# When does a grain-boundary triple junction in an Al(Cu) line gain or lose atoms?

**Question.** Three grain boundaries meet at a point in the plane of my thin aluminium line, with equal angles between them. Electromigration drives aluminium atoms along all three. Does the junction collect atoms, lose them, or neither, and how does this depend on the direction of the current? In my case copper has segregated to two of the boundaries and left the third clean. What does that change?

---

**Answer.** With three identical boundaries at equal angles, the junction neither gains nor loses atoms, whatever the direction of the current. With copper slowing transport on two of them, the junction loses aluminium when the clean boundary points along the drift force and gains it when that boundary points against the force. The problems below derive this step by step.

**Conventions and premises**

- The boundaries are flat, stand perpendicular to the film and run through its full height $h$. Boundary $i$ has width $\delta_i$.
- The unit vector $\mathbf e_i$ lies in the film plane and points from the junction outward along boundary $i$.
- The electric field has uniform magnitude $E$. The effective charge of an aluminium atom in boundary $i$ is $-Z_i e$, with $Z_i>0$ and $e>0$. The drift force therefore has magnitude $eZ_iE$ and points along the electron flow, whose unit vector is $\mathbf f$.
- $\theta_i$ is the counterclockwise angle from $\mathbf f$ to $\mathbf e_i$.
- Temperature $T$ and the number density $n$ of aluminium atoms are the same in all three boundaries.
- Stress and composition gradients along the boundaries are zero, as at the start of the current. Atoms move along the boundaries and by no other path. Copper stays in place, and the balance counts aluminium.

## Problem 1: One boundary

*An atom in boundary $i$ jumps a distance $a$ outward or inward. Without a force, each direction has the rate $\nu_i$. Find the number of atoms per unit time that boundary $i$ carries away from the junction, to first order in the force.*

**Solution.** The force component along $\mathbf e_i$ is

$$F_i=eZ_iE\cos\theta_i .$$

Take the barrier midway between the two sites. The force lowers the outward barrier by $F_ia/2$ and raises the inward one by the same amount. With $x_i=F_ia/(2k_BT)$ the two rates are $\nu_i e^{x_i}$ and $\nu_i e^{-x_i}$, so the mean velocity is

$$v_i=a\nu_i\left(e^{x_i}-e^{-x_i}\right)=2a\nu_i\sinh x_i .$$

Without a force, the mean square displacement grows at the rate $2\nu_i a^2$. In one dimension this rate equals $2D_i$, which gives $D_i=\nu_i a^2$. To first order in $x_i$,

$$v_i=\frac{D_iF_i}{k_BT}.$$

This is the Nernst–Einstein relation. The atoms cross an area $h\delta_i$ with density $n$, so the outflow is

$$Q_i=n\,h\,\delta_i\,v_i=C\,s_i\cos\theta_i,\qquad C=\frac{n\,h\,e\,E}{k_BT},\qquad s_i=\delta_iD_iZ_i .$$

The strength $s_i$ collects what can differ between boundaries, and $C$ is common to all three. A negative $Q_i$ means that boundary $i$ delivers atoms to the junction.

## Problem 2: The balance at the junction

*Find the net rate $G$ at which the junction gains atoms.*

**Solution.** Draw a small circle around the junction. Each flux is uniform along its boundary, so the radius of the circle does not matter. Atoms are conserved, hence the gain is minus the total outflow:

$$G=-\sum_{i=1}^{3}Q_i=-C\sum_{i=1}^{3}s_i\cos\theta_i .$$

Since $\cos\theta_i=\mathbf e_i\cdot\mathbf f$, the sum is the projection of one vector:

$$G=-C\,\mathbf S\cdot\mathbf f,\qquad \mathbf S=s_1\mathbf e_1+s_2\mathbf e_2+s_3\mathbf e_3 .$$

The minus sign belongs to the choice of outward angles. To check it, set $s_3=0$ and let boundary 1 point along the force and boundary 2 against it. Then $G=C(s_2-s_1)$. Boundary 2 delivers $Cs_2$, boundary 1 removes $Cs_1$, and the junction gains atoms if the delivery is larger.

The vector $\mathbf S$ depends on the boundaries and not on the current direction. The question "does the junction diverge at some orientation?" thus becomes "is $\mathbf S$ different from zero?"

## Problem 3: The symmetric junction

*Let the three boundaries have equal strength $s$ and enclose angles of $2\pi/3$. Show that $G=0$ for every direction of the current.*

**Solution.** Let boundary 3 lie at $\theta$. The other two lie at $\theta+2\pi/3$ and $\theta-2\pi/3$. The sum of their cosines is

$$\cos\!\left(\theta+\tfrac{2\pi}{3}\right)+\cos\!\left(\theta-\tfrac{2\pi}{3}\right)=2\cos\theta\cos\tfrac{2\pi}{3}=-\cos\theta .$$

Adding $\cos\theta$ for boundary 3 gives zero, so

$$G=-Cs\,(\cos\theta-\cos\theta)=0\quad\text{for every }\theta .$$

This is the zero-divergence theorem. It concerns the balance and not the separate flows. At $\theta=0$, for instance, boundary 3 carries away $Cs$, while each of the other two delivers $Cs/2$.

## Problem 4: Equal angles, unequal strengths

*Keep the angles at $2\pi/3$ but let the strengths differ. When does $G$ still vanish at every orientation, and how large can it become?*

**Solution.** Two different outward vectors now satisfy $\mathbf e_i\cdot\mathbf e_j=\cos(2\pi/3)=-1/2$. Squaring $\mathbf S$ gives

$$|\mathbf S|^2=s_1^2+s_2^2+s_3^2-s_1s_2-s_2s_3-s_3s_1 ,$$

which can be written as

$$|\mathbf S|^2=\tfrac12\left[(s_1-s_2)^2+(s_2-s_3)^2+(s_3-s_1)^2\right].$$

A sum of squares vanishes if and only if each term does. At equal angles, therefore, $G$ vanishes for every orientation if and only if $s_1=s_2=s_3$. What must agree is the product $\delta_iD_iZ_i$. Its factors may differ separately.

If the strengths are unequal, let $\psi$ be the angle between $\mathbf S$ and $\mathbf f$. Then

$$G=-C|\mathbf S|\cos\psi .$$

Three consequences follow:

- The largest gain and the largest loss are both $C|\mathbf S|$ in size and belong to opposite current directions.
- At $\psi=\pm\pi/2$ the gain is zero although the boundaries differ. One balanced orientation is thus no proof of equal strengths. Two balanced orientations along different lines are one, because their directions span the plane and force $\mathbf S=0$.
- Over uniformly distributed orientations the mean of $G$ is zero, while its root mean square is $C|\mathbf S|/\sqrt2$.

## Problem 5: Unequal angles

*Let $\alpha_1$ be the angle between boundaries 2 and 3, $\alpha_2$ that between 3 and 1, and $\alpha_3$ that between 1 and 2. Each lies between $0$ and $\pi$, and their sum is $2\pi$. Find the condition for $G=0$ at every orientation.*

**Solution.** Number the boundaries counterclockwise. The condition is $\mathbf S=0$. Since $\mathbf e_1$ and $\mathbf e_2$ are not parallel, it is equivalent to the vanishing of the cross products of both with $\mathbf S$. Their components normal to the film are

$$\mathbf e_1\times\mathbf S:\quad s_2\sin\alpha_3-s_3\sin\alpha_2=0,$$

$$\mathbf e_2\times\mathbf S:\quad -s_1\sin\alpha_3+s_3\sin\alpha_1=0 .$$

Together they read

$$\frac{s_1}{\sin\alpha_1}=\frac{s_2}{\sin\alpha_2}=\frac{s_3}{\sin\alpha_3}.$$

For equal strengths the three sines must be equal. Two angles between $0$ and $\pi$ with the same sine are either equal or add up to $\pi$. In the second case the third angle would be $\pi$, which is excluded. All three angles are then $2\pi/3$.

So a divergence requires unequal strengths or unequal angles, but neither guarantees one. If both are present, they can compensate each other through the sine rule.

## Problem 6: Copper on two boundaries

*Boundaries 1 and 2 carry copper and have strength $rs$, with $0<r<1$. Boundary 3 is clean and has strength $s$. The copper-bearing boundaries enclose the angle $\varphi$, with $0<\varphi<\pi$, and boundary 3 lies on the extension of their bisector. Find $G$.*

**Solution.** Each copper-bearing boundary makes the angle $\pi-\varphi/2$ with boundary 3. Their components perpendicular to $\mathbf e_3$ cancel, which leaves

$$\mathbf e_1+\mathbf e_2=-2\cos\tfrac{\varphi}{2}\;\mathbf e_3 .$$

Hence

$$\mathbf S=s\left(1-2r\cos\tfrac{\varphi}{2}\right)\mathbf e_3,\qquad G=-Cs\left(1-2r\cos\tfrac{\varphi}{2}\right)\cos\theta_3 .$$

For equal angles, $\varphi=2\pi/3$ and $2\cos(\varphi/2)=1$, so

$$\boxed{G=-C\,s\,(1-r)\cos\theta_3}$$

The clean boundary sets the direction. If it points along the force, it removes atoms faster than the two copper-bearing boundaries supply them, and the junction loses material. If it points against the force, it delivers more than they can carry away, and the junction gains material.

*Can a different angle restore the balance?* The bracket vanishes if $\cos(\varphi/2)=1/(2r)$. Since $\cos(\varphi/2)<1$, this requires $r>1/2$. For $r=1/\sqrt2$ the balanced angle is $\varphi=\pi/2$. For $r\le1/2$ the bracket is positive at every $\varphi$ in the stated range, and no such angle removes the divergence.

*What about other numbers of copper-bearing boundaries?* At equal angles the same vector sum gives the following table. In the row with one such boundary, $\mathbf e_c$ denotes its direction.

| Boundaries with copper | $\mathbf S$ | Largest $\lvert G\rvert$ |
|---|---|---|
| none | $0$ | $0$ |
| one | $-s(1-r)\,\mathbf e_c$ | $Cs(1-r)$ |
| two | $s(1-r)\,\mathbf e_3$ | $Cs(1-r)$ |
| all three | $0$ | $0$ |

Within this model, copper on two boundaries slows both of them and yet creates a divergence that the copper-free junction lacks. Equal slowing of the third boundary removes it again.

## Problem 7: Numbers for a model Al(Cu) junction

*A line of height 500 nm is held at 500 K in a field of 500 V/m. Calculate the flows at equal angles for three orientations of the clean boundary. Then find the volume lost in 3600 s at the worst orientation if the initial rate persists.*

**Solution.** The model uses these assumed parameters:

- aluminium density in the boundaries $n$ = 6 × 10²⁸ m⁻³
- boundary width $\delta$ = 0.5 nm for all three
- effective charge number $Z$ = 5 for all three
- diffusivity in the clean boundary $D$ = 10⁻¹⁴ m²/s
- copper factor $r$ = 0.1, which multiplies the diffusivity
- jump length $a$ = 0.3 nm

The results below are therefore those of the model.

**First-order force law.** For a boundary parallel to the force, $x=eZEa/(2k_BT)$ is 8.70 × 10⁻⁶. From $\sinh x/x=1+x^2/6+\dots$, the leading relative correction to the velocity is 1.3 × 10⁻¹¹. The first-order law of Problem 1 thus suffices for the three figures given here.

**Scale of the flows.** A clean boundary parallel to the force carries

$$Cs=\frac{n\,h\,\delta\,D\,Z\,e\,E}{k_BT},$$

which is 8700 atoms per second.

**Three orientations.** With boundary 1 at $\theta_3+2\pi/3$ and boundary 2 at $\theta_3-2\pi/3$, the outflows and the gain, in atoms per second, are:

| $\theta_3$ | $Q_3$ (clean) | $Q_1$ (copper) | $Q_2$ (copper) | $G$ |
|---|---|---|---|---|
| $0$ | 8700 | −435 | −435 | −7830 |
| $\pi/2$ | 0 | −754 | 754 | 0 |
| $\pi$ | −8700 | 435 | 435 | 7830 |

In the first row the junction is depleted, and in the last row it accumulates atoms. Reversing the current exchanges these two cases. In the middle row, what boundary 1 delivers leaves through boundary 2, and the clean boundary is idle. Over uniformly distributed orientations the root mean square of $G$ is 5540 atoms per second.

The plot below shows $G$ at equal angles against the direction of the clean boundary for three copper factors $r$, with the line height, 500 K, 500 V/m and the other model parameters held fixed. For $r=1$ the gain is zero at every orientation. For smaller $r$ the junction loses atoms around $\theta_3=0$ and gains them around $\theta_3=\pi$, the more strongly the smaller $r$ is, while the balanced orientations stay at $\pi/2$ and $3\pi/2$.

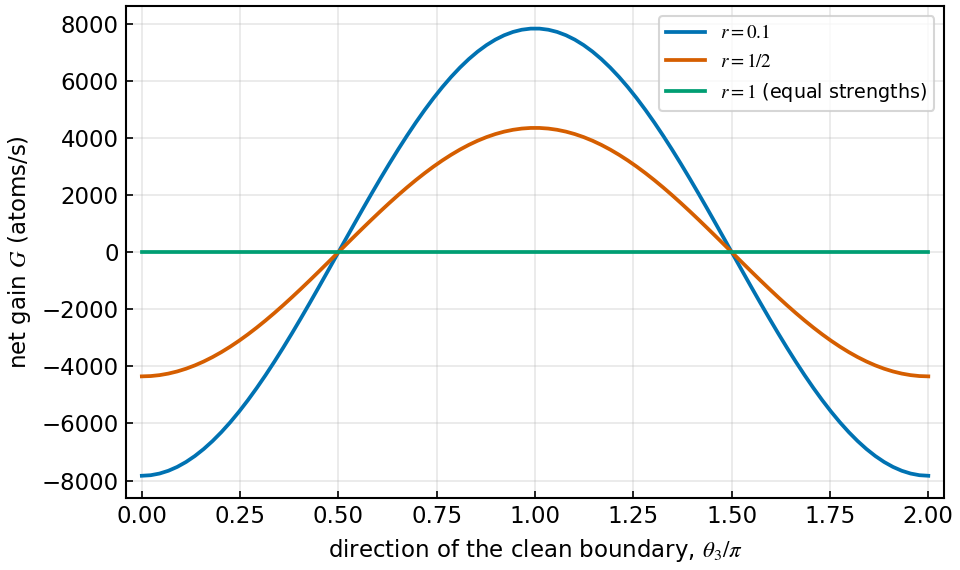

**Lost volume.** Let each missing atom leave the volume $1/n$. At $\theta_3=0$ and constant rate, the volume lost in time $t$ is

$$V=\frac{|G|\,t}{n}=(1-r)\,\frac{h\,\delta\,D\,Z\,e\,E}{k_BT}\,t .$$

The density $n$ has cancelled. The result is 4.70 × 10⁵ nm³, the volume of a cube with an edge of 77.7 nm. This edge is shorter than the height of the line. The constant rate is a premise of this estimate, which leaves out any stress that builds up as atoms depart.

**Effect of the angle.** If the copper-bearing boundaries enclose $\pi/2$ instead of $2\pi/3$, the factor $1-2r\cos(\varphi/2)$ changes from 0.900 to 0.859. The sign of $G$ stays the same at each orientation with $\cos\theta_3\neq0$, because the model has $r<1/2$.

**For your junction, then:** find the clean boundary and compare its outward direction with the electron flow. Under the premises above, with copper lowering $s$ equally on the other two boundaries, parallel means loss of aluminium, antiparallel means gain, and perpendicular means balance.